# Double resistivity peak of 3d solutes in copper: what if the s and p waves scatter too?

**Lecturer:** Take a d level at energy $E_d$ that mixes through a matrix element $V$ with a wide, flat band of $\rho$ states per energy, spin and d channel. The band contributes $-i\pi V^2\rho$ to the energy of the level. The level becomes a Lorentzian of half width at half maximum $\Delta=\pi V^2\rho$. Five orbitals per spin, filled up to $E_F$, hold

$$N_\sigma=\frac{5}{\pi}\,\mathrm{arccot}\,x_\sigma=\frac{5\,\delta_\sigma}{\pi},\qquad x_\sigma=\frac{E_{d\sigma}-E_F}{\Delta},$$

where $\delta_\sigma$ is the $l=2$ phase shift at $E_F$ for spin $\sigma$, and arccot runs from $0$ to $\pi$. The residual resistivity is proportional to

$$S_0=\frac52\sum_\sigma\sin^2\delta_\sigma=\frac52\sum_\sigma\sin^2\frac{\pi N_\sigma}{5}.$$

Without spin splitting, $N_\sigma=N_d/2$ and this is $5\sin^2(\pi N_d/10)$, with one peak at $N_d=5$.

**Student:** You put the whole scattering into $l=2$. A solute in copper also has a different potential for s and p electrons. Where did you throw those waves away?

**Lecturer:** In two places. One is the step from phase shifts to resistivity, the other is the step from the solute's electron count to $N_d$. I keep the phases with $l\ge3$ at zero, and restore $\delta_0$ and $\delta_1$, equal for both spins.

## First entry: interference

**Student:** Start with the resistivity. Why would a p wave matter to first order? Cross sections go as $\sin^2\delta_1$.

**Lecturer:** The total cross section does. The resistivity weights each event by $1-\cos\theta$, and the cosine couples neighbouring partial waves. For elastic scattering off a spherical potential,

$$f(\theta)=\frac1{k_F}\sum_l(2l+1)\,e^{i\delta_l}\sin\delta_l\,P_l(\cos\theta).$$

The weight $1$ gives $\frac{4\pi}{k_F^2}\sum_l(2l+1)\sin^2\delta_l$. The weight $\cos\theta$ links $P_l$ with $P_{l+1}$ and gives $\frac{8\pi}{k_F^2}\sum_l(l+1)\sin\delta_l\sin\delta_{l+1}\cos(\delta_l-\delta_{l+1})$. Write $2l+1=(l+1)+l$, subtract, and use

$$\sin^2a+\sin^2b-2\sin a\sin b\cos(a-b)=\sin^2(a-b).$$

The transport cross section is then

$$\sigma_{tr}=\frac{4\pi}{k_F^2}\sum_l(l+1)\sin^2(\delta_l-\delta_{l+1}).$$

For a free-electron host with one conduction electron per atom and a dilute fraction $c$ of independent solutes, $\Delta\rho=\dfrac{4\pi\hbar c}{e^2k_F}\,S$, where $S$ is the sum over $l$.

**Student:** And with a magnetic solute there are two sums. Why average them? Two spin currents in parallel would add conductivities.

**Lecturer:** They would if all moments pointed the same way. My premise is static moments with random directions. Write the amplitude as $\bar f+g\,\boldsymbol\sigma\cdot\mathbf n$, with $\bar f\pm g$ the amplitudes for the two spins along the moment $\mathbf n$. Adding the events with and without spin flip and averaging over $\mathbf n$ leaves $|\bar f|^2+|g|^2$, which is the mean of the two squared amplitudes. Both currents then see the same rate, and

$$S=\sin^2(\delta_0-\delta_1)+\frac12\sum_\sigma\left[2\sin^2(\delta_\sigma-\delta_1)+3\sin^2\delta_\sigma\right].$$

Set $\delta_0=\delta_1=0$ and $S_0$ returns. To first order in the small phases,

$$S\approx\frac52\sum_\sigma\sin^2\delta_\sigma-\delta_1\sum_\sigma\sin2\delta_\sigma .$$

**Student:** So $\delta_0$ drops out and I need to worry about $\delta_1$ alone.

**Lecturer:** At fixed d filling, yes. But the horizontal axis of the double peak is the solute, and naming a solute does not fix the d filling.

## Second entry: the electron count

**Student:** Surely manganese has a definite number of electrons.

**Lecturer:** It does, but they can be screened into s, p or d waves. Replace a copper ion with a full 3d shell, charge $+1$, by a solute ion stripped down to its closed 3p shell. The excess charge $n$ is the number of solute electrons outside 3p, minus one:

| Solute | Ti | V | Cr | Mn | Fe | Co |
|---|---|---|---|---|---|---|
| $n$ | 3 | 4 | 5 | 6 | 7 | 8 |

With the lattice and its volume unchanged, complete screening imposes the Friedel sum rule:

$$n=\frac1\pi\sum_\sigma(\delta_0+3\delta_1+5\delta_\sigma)=N_d+q,\qquad q=\frac2\pi(\delta_0+3\delta_1).$$

Setting $N_d=n$ is the second use of the assumption. Here $\delta_0$ counts at first order.

**Student:** Check your bookkeeping on copper itself. It has 11 electrons outside 3p, so $n=10$. Copper in copper must not scatter at all.

**Lecturer:** With $\delta_0=\delta_1=0$ the rule gives $\delta_\sigma=\pi$ and $S=0$, as required. With small phases restored, $S$ is a sum of squares, so it vanishes at copper on condition that $\delta_0$ and $\delta_1$ vanish there. Nonzero phases therefore cannot stay constant all the way to copper. I take them constant from Ti to Co, as a model.

## The first correction at a fixed solute

**Student:** Then combine the two. Do the effects cancel?

**Lecturer:** Try the unsplit level first. Let $\vartheta=\pi n/10$. The sum rule gives $\delta_2=\vartheta-(\delta_0+3\delta_1)/5$, and therefore

$$S\approx5\sin^2\vartheta-(\delta_0+3\delta_1)\sin2\vartheta-2\delta_1\sin2\vartheta
=5\sin^2\vartheta-(\delta_0+5\delta_1)\sin2\vartheta .$$

To this order it equals $5\sin^2\left[\vartheta-(\delta_0+5\delta_1)/5\right]$. The single peak moves rigidly by $2(\delta_0+5\delta_1)/\pi$ along $n$. For phases of the same sign the two effects add.

**Student:** But the setting has two peaks. Does the rigid shift survive?

**Lecturer:** That needs a rule for how the two spins share $N_d$. Put the levels at $E_d\mp s\Delta$ and let $y=(E_d-E_F)/\Delta$, so $x_\uparrow=y-s$ and $x_\downarrow=y+s$. I hold $s$ fixed along the row and do not recompute it when the phases change. Moving $y$ changes both fillings. From $\sin^2\delta_\sigma=1/(1+x_\sigma^2)$,

$$\frac{dS_0}{dy}=-5\sum_\sigma\frac{x_\sigma}{(1+x_\sigma^2)^2},\qquad
\frac{dN_d}{dy}=-\frac5\pi\sum_\sigma\frac1{1+x_\sigma^2}.$$

Their ratio is

$$\frac{dS_0}{dN_d}=\frac\pi2\,\frac{\sum_\sigma\sin^2\delta_\sigma\sin2\delta_\sigma}{\sum_\sigma\sin^2\delta_\sigma}.$$

The sum rule lowers $N_d$ by $q$, so the complete first correction at fixed $n$ is

$$\boxed{\;S-S_0\approx-(\delta_0+3\delta_1)\frac{\sum_\sigma\sin^2\delta_\sigma\sin2\delta_\sigma}{\sum_\sigma\sin^2\delta_\sigma}-\delta_1\sum_\sigma\sin2\delta_\sigma\;}$$

with $\delta_\sigma$ on the right taken at $N_d=n$. The first term comes from the count, the second from interference. For equal spins it reduces to the unsplit result.

**Student:** You still need $\delta_\sigma$ for a given $n$. Is that a numerical search?

**Lecturer:** No. Let $\varphi=\delta_\uparrow+\delta_\downarrow=\pi N_d/5$. The addition theorem for the cotangent gives $\cot\varphi=(y^2-s^2-1)/(2y)$, a quadratic equation in $y$. The root with the sign of $\sin\varphi$ is

$$y=\frac{(1+s^2)\sin\varphi}{\sqrt{1+s^2\sin^2\varphi}-\cos\varphi}.$$

## The dip between the peaks

**Student:** At chromium $n=5$, so $y=0$ and the spins sit symmetrically about $E_F$. Then $\delta_\uparrow+\delta_\downarrow=\pi$, the two $\sin2\delta_\sigma$ cancel, and your correction is zero. So the dip is safe.

**Lecturer:** Its value at $n=5$ is unchanged at first order. Its position is not. At $y=0$,

$$S_0''=\frac{10(3s^2-1)}{(1+s^2)^3},$$

so there is a dip there if $3s^2>1$. The interference term has slope $-4\delta_1(1-s^2)/(1+s^2)^2$ at the same point. The minimum therefore moves to

$$y_{dip}=\frac{2\delta_1}{5}\,\frac{(1-s^2)(1+s^2)}{3s^2-1}.$$

Multiply by $dN_d/dy=-10/[\pi(1+s^2)]$ and add $q$:

$$n_{dip}=5+\frac2\pi\left[\delta_0+3\delta_1+2\delta_1\frac{s^2-1}{3s^2-1}\right].$$

**Student:** So the shift differs from that of the single peak.

**Lecturer:** Yes. The count contributes the same $\delta_0+3\delta_1$, but interference contributes $2\delta_1$ times a factor that depends on $s$. For $s^2>1$ that factor lies between $0$ and $1/3$, whereas the unsplit peak has the factor 1.

## The heights of the peaks

**Student:** And the peaks? By symmetry they were equally high.

**Lecturer:** In $S_0$ they are. Setting $dS_0/dy=0$ away from $y=0$ gives

$$y=\pm y_p,\qquad y_p^2=2s\sqrt{1+s^2}-1-s^2 .$$

The count moves a peak along $n$ without changing its height. Interference changes the height, and at first order I may evaluate it at the old maximum. The relative changes are

$$\mp h,\qquad h=\frac45\,\delta_1\,y_p\left(1-\frac{s}{\sqrt{1+s^2}}\right),$$

with the upper sign for $y=+y_p$. That is the early peak, where the level centre lies above $E_F$. For $\delta_1>0$ the late peak gains and the early one loses.

## How large is it?

**Student:** All of this could still be tiny. Give me numbers for 3d solutes in copper.

**Lecturer:** I need three parameters, and all three are assumed: $s=$ 2, $\delta_0=$ 0.2 and $\delta_1=$ 0.1, with phases in radians. The results describe this model of the row. They are not measured properties of the alloys.

The count removes $q=$ 0.318 electrons from the d level. The dip moves from $n=5$ to 5.35 by the first-order formula, and to 5.35 when the full $S$ is minimised. The displacement is 0.353 of the step from one element to the next.

**Student:** Less than one element. Then the alloy series looks the same.

**Lecturer:** The elements sit at fixed integers, and some of them sit on steep flanks. Here is $S$ for each solute.

| Solute | $S_0$, d wave alone | With first correction | All orders in $\delta_0,\delta_1$ | Change, all orders (%) |
|---|---|---|---|---|
| Ti | 2.64 | 2.65 | 2.54 | -3.8 |
| V | 1.82 | 2.24 | 2.23 | 22.7 |
| Cr | 1.00 | 1.00 | 1.15 | 15.0 |
| Mn | 1.82 | 1.39 | 1.42 | -22.0 |
| Fe | 2.64 | 2.63 | 2.52 | -4.5 |
| Co | 1.98 | 2.53 | 2.46 | 24.7 |

Without s and p scattering, V and Mn are equal, because they lie symmetrically about $n=5$. With it, V rises and Mn falls. Co rises as well, because the late peak moves towards it.

How can a shift of less than one element raise some solutes and lower others? The plot shows $S$ against $n$, drawn as a continuous variable, for the d wave alone and with the s and p waves to all orders, at fixed $s=$ 2, $\delta_0=$ 0.2 and $\delta_1=$ 0.1. Both peaks and the dip move to larger $n$, so at fixed $n$ the curve rises on the flanks at V and Co and falls on the flank at Mn.

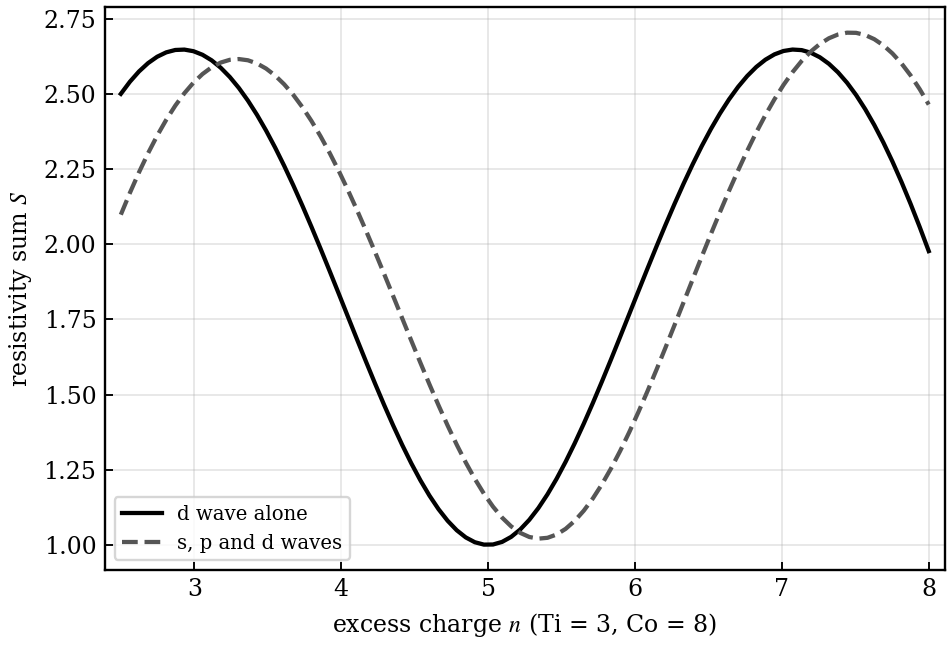

**Student:** Chromium changes too, though you told me its correction vanishes.

**Lecturer:** Its first-order correction vanishes, and the third column shows that. What the fourth column adds at Cr is therefore of second or higher order. One such piece is $\sin^2(\delta_0-\delta_1)$. Another is the curvature of the dip, because Cr no longer sits at the bottom.

**Student:** Which of the two entries does the damage? I would still bet on interference, since that is where the resistivity is computed.

**Lecturer:** Look at Mn. The count changes $S$ by −0.389 and interference by −0.0398. The count is the larger part there. Now look at the peak heights, where the count has no say: $h$ is 1.68 %, so the late peak gains that fraction and the early one loses it at first order.

**Student:** And where do the peaks end up?

**Lecturer:** With all orders kept, the early peak moves from $n=$ 2.91 to 3.30, and the late one from 7.09 to 7.47.

**Student:** Suppose I distrust your signs. What if both phases are negative?

**Lecturer:** The first correction is linear in $\delta_0$ and $\delta_1$. Reverse both and it reverses: the dip moves to smaller $n$, V falls, Mn rises, and the early peak becomes the higher one. Halve both and the first correction halves.

**Student:** So I may keep the d-wave formula if I read $N_\sigma$ as the true d filling?

**Lecturer:** Then you have removed the larger part of the error at Mn, and the interference term $-\delta_1\sum_\sigma\sin2\delta_\sigma$ remains. If you read $N_d$ off the solute's place in the row instead, you need both terms of the boxed correction.